# Solution key: the uniform field in the Goldman equations

**Problem.** A thin organic liquid film of thickness $L$ separates two solutions. A lipophilic univalent cation dissolves in it; the counterions stay outside. The Goldman equations take the field in the film as uniform. Find where this enters, derive the first correction due to the cation's own space charge, and evaluate it. (20 marks)

**Conventions.** Position is $\xi=x/L$, from side 1 ($\xi=0$) to side 2 ($\xi=1$), and fluxes are positive from 1 to 2. The scaled potential is $u=F(\phi-\phi_2)/RT$, so $u(0)=v=F(\phi_1-\phi_2)/RT$ and $u(1)=0$. Concentrations $c_{i1},c_{i2}$ are those just inside the film edges, so that $P_i=D_i/L$. Edge concentrations and edge potentials are held fixed. Transport is steady, one-dimensional and dilute, with constant $D_i$ and permittivity.

## (a) Where the assumption enters (5 marks)

The Nernst–Planck equation can be written

$$N_i=-P_i\left(\frac{dc_i}{d\xi}+z_ic_i\frac{du}{d\xi}\right)=-P_i\,e^{-z_iu}\frac{d}{d\xi}\left(c_ie^{z_iu}\right).$$

Since $N_i$ is constant, multiplying by $e^{z_iu}$ and integrating gives, for any potential profile,

$$N_i=\frac{P_i\left(c_{i1}e^{z_iv}-c_{i2}\right)}{\int_0^1e^{z_iu}\,d\xi}.\tag{1}$$

The profile appears only in the denominator. A uniform field means $u_0=v(1-\xi)$, for which the integral is $(e^{z_iv}-1)/(z_iv)$. Hence

$$N_i=P_iz_iv\,\frac{c_{i1}-c_{i2}e^{-z_iv}}{1-e^{-z_iv}},\qquad j=F\sum_iz_iN_i.\tag{2}$$

Setting $j=0$ for univalent ions gives the voltage equation

$$v=\ln\frac{\sum P_+c_{+2}+\sum P_-c_{-1}}{\sum P_+c_{+1}+\sum P_-c_{-2}}.\tag{3}$$

If all ions are univalent cations, they share one denominator in (1), which cancels at $j=0$. Equation (3) without its anion terms therefore holds for any profile. For the single cation here, the zero-current voltage $v=\ln(c_2/c_1)$ needs no correction; the current does.

## (b) Space charge to first order (4 marks)

With one cation and no countercharge, Poisson's equation reads

$$\frac{d^2u}{d\xi^2}=-\beta c,\qquad \beta=\frac{F^2L^2}{\varepsilon_r\varepsilon_0RT}.$$

The uniform field is the limit $\beta\to0$. In that limit the concentration profile is

$$c=A+Be^{v\xi},\qquad A=\frac{c_1e^v-c_2}{e^v-1},\qquad B=\frac{c_2-c_1}{e^v-1},$$

and (2) becomes $N_0=PvA$. Put $u=u_0+\beta w$. To first order, $w''=-(A+Be^{v\xi})$ with $w(0)=w(1)=0$, so

$$w=\frac{A}{2}\,\xi(1-\xi)+\frac{B}{v^2}\left[1+(e^v-1)\xi-e^{v\xi}\right].$$

## (c) Corrected current (5 marks)

Expanding the denominator of (1) gives

$$N=N_0(1-\delta),\qquad \delta=\beta\,\frac{\int_0^1w\,e^{-v\xi}d\xi}{\int_0^1e^{-v\xi}d\xi}.$$

Let $y=v/2$, $C=y\coth y$ and $\bar c=(c_1+c_2)/2$. The weighted averages of the two terms of $w$ are

$$A\,\frac{C-1}{4y^2}\qquad\text{and}\qquad-(c_1-c_2)\,\frac{1+y^2-C^2}{8y^3}.$$

Inserting $A=\bar c+\tfrac12(c_1-c_2)\coth y$ and collecting terms,

$$\boxed{\delta=\beta\left[\bar c\,g+(c_1-c_2)\,h\right],\quad g=\frac{C-1}{4y^2},\quad h=\frac{(2C+1)(C-1)-y^2}{8y^3}}\tag{4}$$

Here $g$ is even in $v$ and $h$ is odd.

**Low voltage.** From $C=1+y^2/3-y^4/45+\dots$ follow $g\to1/12$ and $h\to7v/720$. At $v=0$ the fractional loss of flux is $\beta\bar c/12$.

**High voltage.** For $v\to\infty$, $C\to y$ and $h\to1/(4v)$. To first order, the rectification ratio is

$$\frac{N(v)}{|N(-v)|}=\frac{A(v)}{A(-v)}\left[1-2\beta(c_1-c_2)h(v)\right]\to\frac{c_1}{c_2}.$$

The limiting ratio is unchanged; the ratio at finite voltage is not.

## (d) Size in the film (3 marks)

Take a model film at 298.15 K with assumed thickness $L=$ 100 nm, assumed relative permittivity 10, and assumed edge concentrations $c_1=$ 0.002 mol/m³ and $c_2=$ 0.0005 mol/m³. Then $\beta\bar c=$ 0.530. Equivalently, the single-ion screening length $L/\sqrt{\beta\bar c}$ is 137 nm, longer than the film is thick.

| $\phi_1-\phi_2$ (mV) | $\delta$ (%) |
|---|---|
| +100 | 5.11 |
| 0 | 4.42 |
| −100 | 2.08 |

At ±100 mV the rectification ratio falls from the Goldman value 4.33 to 4.20; its high-voltage limit is 4.00. The zero-current voltage stays at −35.6 mV. The diffusion coefficient cancels from all these results.

The first-order correction (4) is plotted against the size of the voltage for both signs, with $L=$ 100 nm, relative permittivity 10, $c_1=$ 0.002 mol/m³, $c_2=$ 0.0005 mol/m³ and a temperature of 298.15 K held fixed. Both curves start from the zero-voltage loss of 4.42 %. For $\phi_1>\phi_2$ the loss first rises and then falls, whereas for $\phi_1<\phi_2$ it falls throughout.

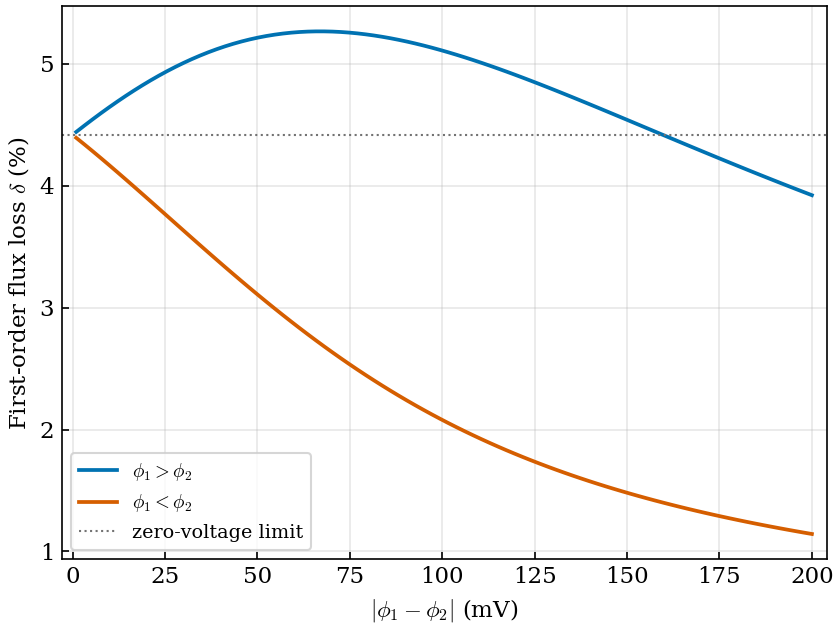

Since $\beta\propto L^2$, doubling the thickness at fixed edge concentrations multiplies the first-order $\delta$ by four at each voltage.

## (e) Check without the expansion (3 marks)

Let both edges have concentration $\bar c$ and let $v\to0$. The integral in (1) then takes its equilibrium value, with $c=\bar ce^{-u}$ and

$$u''=-\kappa^2e^{-u},\qquad \kappa^2=\beta\bar c,\qquad u(0)=u(1)=0.$$

The solution is

$$e^u=\frac{\cos^2[a(\xi-\frac12)]}{\cos^2(a/2)},\qquad a=\frac{\kappa}{\sqrt2}\cos\frac a2,\qquad 0<a<\pi.$$

Equation (1) gives the ratio of the conductance to its Goldman value:

$$\frac{G}{G_0}=\frac{1}{\int_0^1e^u\,d\xi}=\frac{1+\cos a}{1+(\sin a)/a}.$$

For small $\kappa$ this is $1-\kappa^2/12$, in agreement with (4). For the model film's $\kappa^2$, $a=$ 0.499 and the conductance loss is 4.13 %, against 4.42 % from the first-order formula. In this case the first correction slightly overstates the loss.

**Answer.** The uniform field enters through the integral in (1). Its first correction is (4), which lowers the model film's flux by 5.1 % at +100 mV and by 2.1 % at −100 mV.